\section*{Afterpulse charge in a recharging avalanche cell}

A cell of a silicon photomultiplier is modelled as a junction of constant capacitance $C$ in series with a quench resistor $R_q$. An ideal supply holds the series pair at a voltage $V_0$ above breakdown. The overvoltage $V(t)$ is the junction voltage minus the breakdown voltage. A primary avalanche at $t=0$ discharges the junction instantly to $V=0$ and leaves one carrier in a trap. The carrier is released later and may start a second avalanche, the afterpulse. No other avalanche occurs in the cell between the primary and the release.

Two time constants enter. $T$ is the mean release time of the trap, and $R=R_qC$ is the recharge time constant of the cell. Both $T$ and $R$ are times; the resistance carries the subscript $q$. Angle brackets denote the mean over release times.

\subsection*{Problem 1: Recovery of the overvoltage}

Find $V(t)$ after the primary avalanche. Then find the extra charge that the supply delivers if a second avalanche discharges the cell at time $t$.

\textbf{Solution.} The resistor carries the current $(V_0-V)/R_q$, and this current charges the junction:
\begin{equation}
C\,\frac{dV}{dt}=\frac{V_0-V}{R_q},\qquad V(0)=0 .
\end{equation}
With $R=R_qC$ the solution is
\begin{equation}
V(t)=V_0\,r(t),\qquad r(t)=1-e^{-t/R}.
\label{eq:recovery}
\end{equation}
The function $r(t)$ is the recovered fraction of the overvoltage.

Up to time $t$ the resistor has passed the charge
\begin{equation}
\int_0^t \frac{V_0}{R_q}\,e^{-t'/R}\,dt' = CV_0\,r(t).
\end{equation}
The second avalanche returns the junction to $V=0$, and the complete recharge that follows passes another $CV_0$. The total is $CV_0[1+r(t)]$, whereas the primary avalanche alone would have drawn $CV_0$. The afterpulse therefore adds
\begin{equation}
Q(t)=Q_0\,r(t),\qquad Q_0=CV_0 .
\label{eq:charge}
\end{equation}
The pulse charge scales with the recovered overvoltage. Here it means the charge integrated until the recharge is complete.

\subsection*{Problem 2: Averages over the release time}

The trap releases its carrier at the constant rate $1/T$. Find the probability density of the release time and the mean of $e^{-kt/R}$ for $k\ge 0$.

\textbf{Solution.} The probability $S(t)$ that the trap is still filled obeys $dS/dt=-S/T$ with $S(0)=1$, so $S=e^{-t/T}$. The density of release times is $-dS/dt$:
\begin{equation}
g(t)=\frac{1}{T}\,e^{-t/T}.
\label{eq:density}
\end{equation}
The required mean is an integral over one exponential:
\begin{equation}
\left\langle e^{-kt/R}\right\rangle
=\frac1T\int_0^\infty e^{-t(1/T+k/R)}\,dt
=\frac{R}{R+kT}.
\label{eq:laplace}
\end{equation}
For $k=0$ it equals one, which confirms the normalisation. For $k=1$ it is the mean fraction of the overvoltage that is still missing when the carrier is released.

\subsection*{Problem 3: Probability of an afterpulse}

A carrier released at full overvoltage triggers an avalanche with probability $p_0$. Let the trigger probability scale with the recovered overvoltage, $p(t)=p_0\,r(t)$. Find the mean trigger probability per released carrier.

\textbf{Solution.} Equation~(\ref{eq:laplace}) with $k=1$ gives
\begin{equation}
\langle p\rangle=p_0\langle r\rangle
=p_0\left(1-\frac{R}{R+T}\right)
=p_0\,\frac{T}{T+R}.
\label{eq:trigger}
\end{equation}
If $T=R$, half of the fully recovered trigger probability remains. This factor counts afterpulses and does not yet weigh them by their charge.

\subsection*{Problem 4: Mean afterpulse charge}

Find the mean afterpulse charge per released carrier, and express it as a fraction $F$ of its fully recovered value $p_0Q_0$. Carriers that trigger nothing count with zero charge.

\textbf{Solution.} A carrier released at time $t$ contributes the charge $Q(t)$ with probability $p(t)$. Its expected contribution is
\begin{equation}
p(t)\,Q(t)=p_0Q_0\,r(t)^2 .
\end{equation}
The recovered fraction enters twice, once through the trigger and once through the charge. Averaging over the release time gives
\begin{equation}
F=\langle r^2\rangle
=\left\langle 1-2e^{-t/R}+e^{-2t/R}\right\rangle .
\end{equation}
Equation~(\ref{eq:laplace}) with $k=1$ and $k=2$ supplies the two means:
\begin{equation}
F=1-\frac{2R}{R+T}+\frac{R}{R+2T}.
\end{equation}
Over the common denominator $(R+T)(R+2T)$ the numerator is
\begin{equation}
(R^2+3RT+2T^2)-(2R^2+4RT)+(R^2+RT)=2T^2 .
\end{equation}
The terms in $R^2$ and $RT$ cancel, and the result is
\begin{equation}
F=\frac{2T^2}{(T+R)(2T+R)} .
\label{eq:main}
\end{equation}

\subsection*{Problem 5: Charge of the afterpulses that do occur}

Find the mean charge of an afterpulse, given that one was triggered. Show why $F$ is not the square of the factor found in Problem 3.

\textbf{Solution.} Early carriers seldom trigger, so the release times of successful carriers have a density different from $g(t)$. That density is $g(t)\,r(t)/\langle r\rangle$. The mean charge of a triggered afterpulse is then
\begin{equation}
\langle Q\rangle_{\mathrm{trig}}
=Q_0\,\frac{\langle r^2\rangle}{\langle r\rangle}
=Q_0\,\frac{2T}{2T+R}.
\label{eq:conditional}
\end{equation}
Equation~(\ref{eq:main}) thus splits into a count factor and a size factor:
\begin{equation}
F=\underbrace{\frac{T}{T+R}}_{\text{how many}}\;
\underbrace{\frac{2T}{2T+R}}_{\text{how large}} .
\end{equation}
The size factor equals $T/(T+R/2)$ and exceeds the count factor, because the trigger favours late releases, which find a better recovered cell.

Squaring $\langle r\rangle$ would treat trigger and charge as independent. Both depend on the same release time, and the difference is the variance of $r$:
\begin{equation}
\langle r^2\rangle-\langle r\rangle^2
=\frac{T^2R}{(T+R)^2(2T+R)}>0 .
\label{eq:variance}
\end{equation}
The squared mean therefore underestimates the afterpulse charge for all positive $T$ and $R$.

The ratio $R/T$ is varied in the figure, which shows the count factor, the size factor, their product $F$ and the squared mean $\langle r\rangle^2$; no other parameter enters. All four fall as the recharge becomes slower relative to the release, and $F$ lies below both of its factors. The squared mean runs below $F$, with the widest gap at intermediate ratios, and approaches it at both ends.

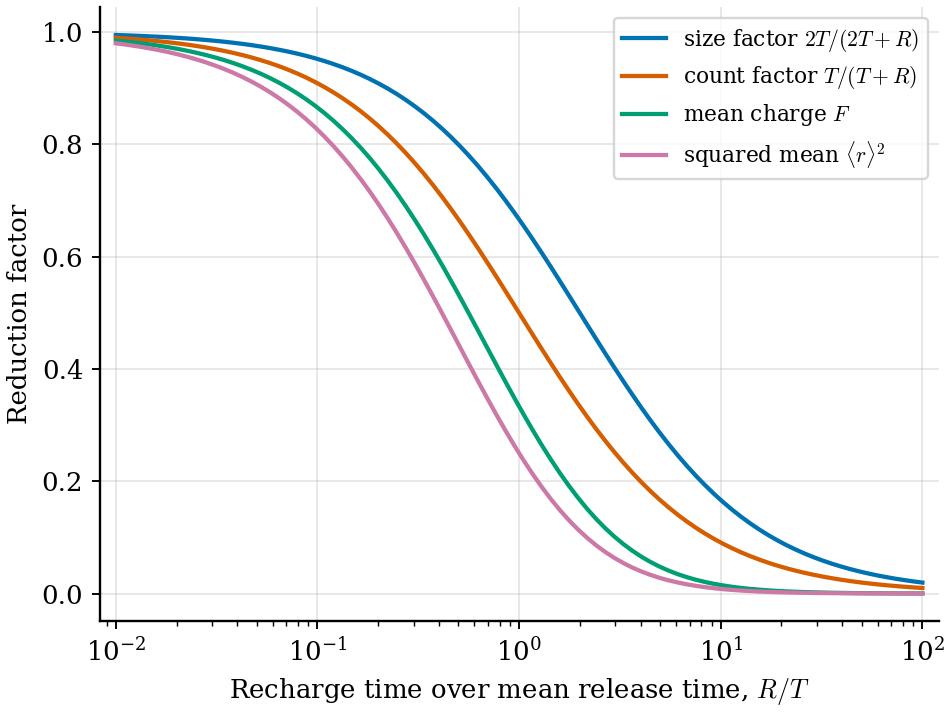

\subsection*{Problem 6: Limits and choice of the recharge time}

Write $F$ in terms of $x=R/T$. Find its leading behaviour for fast and slow traps, and solve for the recharge time that gives a required $F$ between zero and one.

\textbf{Solution.} Division of numerator and denominator by $T^2$ gives
\begin{equation}
F=\frac{2}{(1+x)(2+x)} .
\label{eq:scaled}
\end{equation}
Both brackets grow with $x$, so a slower recharge lowers $F$ at fixed $T$. The two limits are
\begin{equation}
F\simeq\frac{2T^2}{R^2}\quad(T\ll R),\qquad
F\simeq 1-\frac{3R}{2T}\quad(T\gg R).
\end{equation}
For fast traps the suppression is quadratic, because trigger probability and charge each contribute one factor of $T/R$. For slow traps the cell has recovered before most carriers are released, and $F$ approaches one.

Equation~(\ref{eq:scaled}) is equivalent to $x^2+3x+2-2/F=0$. Its positive root gives
\begin{equation}
R=\frac{T}{2}\left(\sqrt{1+\frac{8}{F}}-3\right).
\label{eq:design}
\end{equation}

\subsection*{Problem 7: A 50 µm cell with a 10 ns trap}

A square cell with a side of 50 µm recharges with $R=$ 15 ns and contains a trap with $T=$ 10 ns. For the charge scale, take a model junction that fills the square, with an assumed relative permittivity of 12 and an assumed depletion width of 2.5 µm. The assumed full overvoltage is 3 V, and the assumed trigger probability at that overvoltage is $p_0=$ 0.6.

(a) Find the reduction factors. (b) Find the mean afterpulse charge per released carrier. (c) Find the recharge time and the quench resistor that would bring $F$ to 0.1.

\textbf{Solution.} (a) The factors depend on the two time constants alone. Equations~(\ref{eq:trigger}), (\ref{eq:conditional}) and (\ref{eq:main}) give:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Formula & Value \\
\hline
Trigger probability relative to $p_0$ & $T/(T+R)$ & 0.400 \\
Charge per triggered afterpulse relative to $Q_0$ & $2T/(2T+R)$ & 0.571 \\
Charge per released carrier relative to $p_0Q_0$ & $F$ & 0.229 \\
\hline
\end{tabular}
\end{center}

Cell recovery removes 77.1 percent of the afterpulse charge that the same released carriers would cause in a fully recovered cell. The squared mean $\langle r\rangle^2$ would give 0.160 in place of 0.229.

(b) For a cell of side $a$, depletion width $w$ and relative permittivity $\varepsilon_r$, the parallel-plate capacitance is
\begin{equation}
C=\frac{\varepsilon_r\varepsilon_0a^2}{w}.
\end{equation}
Its value is 106 fF. A full discharge carries $Q_0/e=CV_0/e$, or 1.99 × 10⁶ elementary charges. The fully recovered mean per released carrier is $p_0Q_0/e$, or 1.19 × 10⁶ elementary charges. Multiplication by $F$ leaves
\begin{equation}
\frac{\langle pQ\rangle}{e}=\frac{p_0\,C\,V_0}{e}\,F ,
\end{equation}
which is 2.73 × 10⁵ elementary charges per released carrier. These charges belong to the model junction, since they rest on its assumed parameters.

(c) Equation~(\ref{eq:design}) requires $R=$ 30 ns. At unchanged capacitance, $R_q=R/C$ rises from 141 k$\Omega$ to 282 k$\Omega$, a factor of 2. The mean afterpulse charge falls to 1.19 × 10⁵ elementary charges per released carrier. Since $r(t)$ depends on $t/R$, the time to reach any given recovered fraction grows by the same factor as the resistor. 